Hole-number noise in a partly frozen-out Ge:Ga thermistor bar

PROBLEM

A model of a gallium-doped germanium thermistor bar is held at T = 8 K. Gallium is the acceptor. A smaller density of donors compensates part of it. Find how much the number of free holes in the bar fluctuates, and what voltage noise this causes at constant current.

Given data

- Bar length L = 1 mm, width 0.25 mm, thickness 0.25 mm
- Acceptor density N_A = 10¹⁵ cm⁻³
- Donor density N_D = 10¹² cm⁻³
- Mean voltage along the bar U = 10 mV, at constant current

Assumed model parameters

- Acceptor binding energy E_A = 11 meV
- Degeneracy of the neutral acceptor g = 4; the ionised acceptor has degeneracy 1
- Density-of-states mass of the holes m = 0.35 mₑ, where mₑ is the free-electron mass

Premises

1. The bar stays electrically neutral, and every donor stays positively charged.
2. Free holes form a non-degenerate gas in a parabolic band. Acceptors are independent of each other, and each binds at most one hole, in its ground level.
3. The bar is in thermal equilibrium, and the measuring current does not disturb it.
4. Free holes alone carry the current, with a constant mobility.

Tasks

(a) Find the mean numbers of free holes, ionised acceptors and neutral acceptors.
(b) Derive the variance of the free-hole number and evaluate it.
(c) Find the rms voltage fluctuation, integrated over all frequencies.
(d) Compare donor densities of 10¹¹ cm⁻³ and 10¹³ cm⁻³ with the given one.

SOLUTION

Step 1. Count the carriers

Let n be the momentary number of free holes in the bar. The bar has volume V and contains A = N_A V acceptors and D = N_D V donors. Both totals are fixed.

An ionised acceptor carries charge −e, while a free hole and a donor each carry +e. Neutrality therefore gives

ionised acceptors = n + D
neutral acceptors = A − D − n

One number, n, fixes all three populations. When a neutral acceptor releases its hole, the free holes and the ionised acceptors both increase by one, and the neutral acceptors decrease by one. The three populations therefore have the same variance.

Step 2. Write the probability of n free holes

Take the energy zero as a free hole at the valence-band edge, with hole energy counted positive into the band. A bound hole then has energy −E_A.

The partition function of one free hole, including the factor 2 for spin, is

V ∫ 2 d³k/(2π)³ exp[−ħ²k²/(2m k_B T)] = N_v V

N_v = 2 [m k_B T/(2πħ²)]^(3/2)

The bracket has the unit kg·J/(J·s)² = m⁻², so N_v is a density.

The probability w(n) is proportional to the product of three factors:

- (N_v V)ⁿ / n! for the free holes
- A! / [(n + D)! (A − D − n)!] for the choice of which acceptors are ionised
- [g exp(E_A/k_B T)]^(A − D − n) for the bound holes

Dividing w(n) by w(n − 1) gives

w(n)/w(n − 1) = K V (A − D − n + 1) / [n (n + D)]

K = (N_v/g) exp(−E_A/k_B T)

K is a density. It contains all the temperature dependence of the problem.

Step 3. Find the most probable populations

For large counts, use the leading Stirling form ln j! ≈ j ln j − j. The slope of the log-probability is then

d ln w/dn = ln{ K V (A − D − n) / [n (n + D)] }

It vanishes at the peak n = P. Write N⁻ = P + D for the ionised acceptors and N⁰ = A − D − P for the neutral ones. The peak condition is the mass-action law

P N⁻ = K V N⁰

With the hole density p = P/V it becomes

p (p + N_D) = K (N_A − N_D − p)

and its positive root is

p = ½ { −(N_D + K) + √[(N_D + K)² + 4(N_A − N_D)K] }

Step 4. Put in the numbers for part (a)

Thermal energy: k_B T = 0.689 meV

Band density: N_v = 2.26 × 10¹⁶ cm⁻³

Mass-action density: K = (2.26 × 10¹⁶ cm⁻³ / 4) × exp(−11 meV / 0.689 meV) = 6.65 × 10⁸ cm⁻³

Hole density: p = 4.56 × 10¹¹ cm⁻³

This p is less than one thousandth of N_v, as the non-degenerate premise requires.

The volume is V = 1 mm × 0.25 mm × 0.25 mm = 6.25 × 10⁻⁵ cm³. The mean populations are

- free holes: P = pV = 2.85 × 10⁷
- ionised acceptors: N⁻ = P + N_D V = 9.10 × 10⁷
- neutral acceptors: N⁰ = (N_A − N_D)V − P = 6.24 × 10¹⁰

The ionised share of the acceptors is N⁻/A = 0.146 %. The rest are frozen out.

Step 5. Derive the variance for part (b)

Differentiate the slope from Step 3 once more and evaluate it at the peak:

d² ln w/dn² = −(1/P + 1/N⁻ + 1/N⁰)

Close to the peak, ln w is therefore a downward parabola, and w is a Gaussian with mean P. The variance of a Gaussian is the negative reciprocal of this second derivative:

var(n) = 1 / (1/P + 1/N⁻ + 1/N⁰)

The two acceptor terms are positive, so var(n) is smaller than the Poisson value P. By the same argument it is smaller than N⁻ and smaller than N⁰.

The physical reason is a restoring effect. An excess of free holes comes with an equal excess of ionised acceptors, which raises the chance of capture. It also comes with a deficit of neutral acceptors, which lowers the chance of release.

Step 6. Evaluate the variance

The three reciprocals are

- 1/P = 3.51 × 10⁻⁸
- 1/N⁻ = 1.10 × 10⁻⁸
- 1/N⁰ = 1.60 × 10⁻¹¹

Their sum gives

var(n) = 2.17 × 10⁷
σ = √var(n) = 4660 holes

The ratio to the Poisson variance is

var(n)/P = 0.761

A Poisson estimate would give √P = 5340 holes. It is too large by the factor √[P/var(n)] = 1.15.

Step 7. Check the formula in two ways

The first check uses the response of the mean to K. The probability w(n) depends on K as Kⁿ, so differentiating the mean of n with respect to ln K gives the variance:

var(n) = K dP/dK

Take the logarithm of the mass-action law, ln P + ln(P + D) − ln(A − D − P) = ln(KV), and differentiate it:

(1/P + 1/N⁻ + 1/N⁰) dP = dK/K

This returns the formula of Step 5.

The second check sums the probabilities of Step 2 directly for a small model volume. It has D = 30, A − D = 70 and KV = 20. The mass-action law gives P = 20, N⁻ = 50 and N⁰ = 50. The sum over all n gives a variance of 11.13, and the formula gives 11.11. The two agree within 1 %.

For the full bar, the parabola can be tested through the next term of the expansion. At a distance σ from the peak, the cubic term of ln w has the size

(σ³/6) |1/P² + 1/N⁻² − 1/N⁰²| = 2.3 × 10⁻⁵

The quadratic term there has the size 1/2, so the cubic term is less than one thousandth of it.

Step 8. Convert to voltage for part (c)

Let S be the cross-section of the bar, μ the hole mobility and I the constant current. If the hole density p + δp(x) varies along the bar, the voltage is

U + δU = [I/(e μ S)] ∫ dx/[p + δp(x)], taken from 0 to L

To first order in δp, the relative change is

δU/U = −[1/(pL)] ∫ δp(x) dx = −(n − P)/P

The last step uses S ∫ δp dx = n − P and pSL = P. Mobility and current cancel, so neither is needed. The rms fluctuation is

U_rms = U σ/P = 10 mV × 4660 / 2.85 × 10⁷ = 1.63 × 10⁻⁶ V

The Poisson estimate U/√P would give 1.87 × 10⁻⁶ V.

Step 9. Change the donor density for part (d)

Repeat Steps 3 to 8 with the same temperature, acceptor density and mean voltage.

N_D = 10¹¹ cm⁻³
  p = 7.67 × 10¹¹ cm⁻³
  var(n)/P = 0.530
  U_rms = 1.05 × 10⁻⁶ V

N_D = 10¹² cm⁻³
  p = 4.56 × 10¹¹ cm⁻³
  var(n)/P = 0.761
  U_rms = 1.63 × 10⁻⁶ V

N_D = 10¹³ cm⁻³
  p = 6.54 × 10¹⁰ cm⁻³
  var(n)/P = 0.993
  U_rms = 4.93 × 10⁻⁶ V

The ratio var(n)/P can be written as

var(n)/P = 1 / (1 + P/N⁻ + P/N⁰)

Without donors, N⁻ = P, and the ratio is below 1/2. With many donors, N⁻ = P + D is much larger than P. If N⁰ is also much larger than P, the ratio approaches 1 and the fluctuations approach Poisson statistics.

Most of the rise of var(n)/P from about one half to nearly 1 falls between the lowest and the highest of the three donor densities, which are marked by points. The curve shows this ratio against N_D, with T = 8 K and N_A = 10¹⁵ cm⁻³ held fixed.

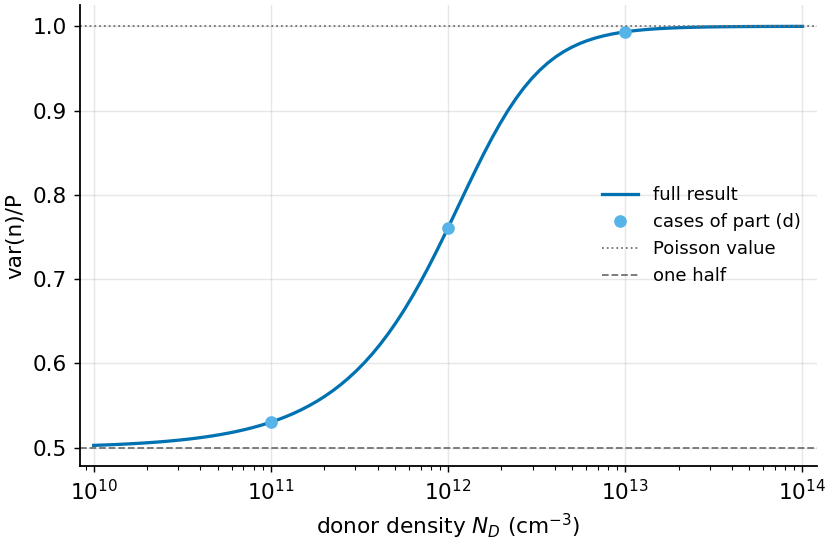

Across the three cases, the ratio rises with donor density while the hole density falls. Both changes increase σ/P = √[var(n)/P]/√P, so the voltage noise at fixed mean voltage rises as well. In this model, lower compensation gives the quieter bar.

RESULT

For the given bar, P = 2.85 × 10⁷ free holes fluctuate with σ = 4660. The variance is 0.761 of the Poisson value, and the rms voltage fluctuation is 1.63 × 10⁻⁶ V on a mean of 10 mV. These values belong to the model with the assumed binding energy, degeneracy and hole mass.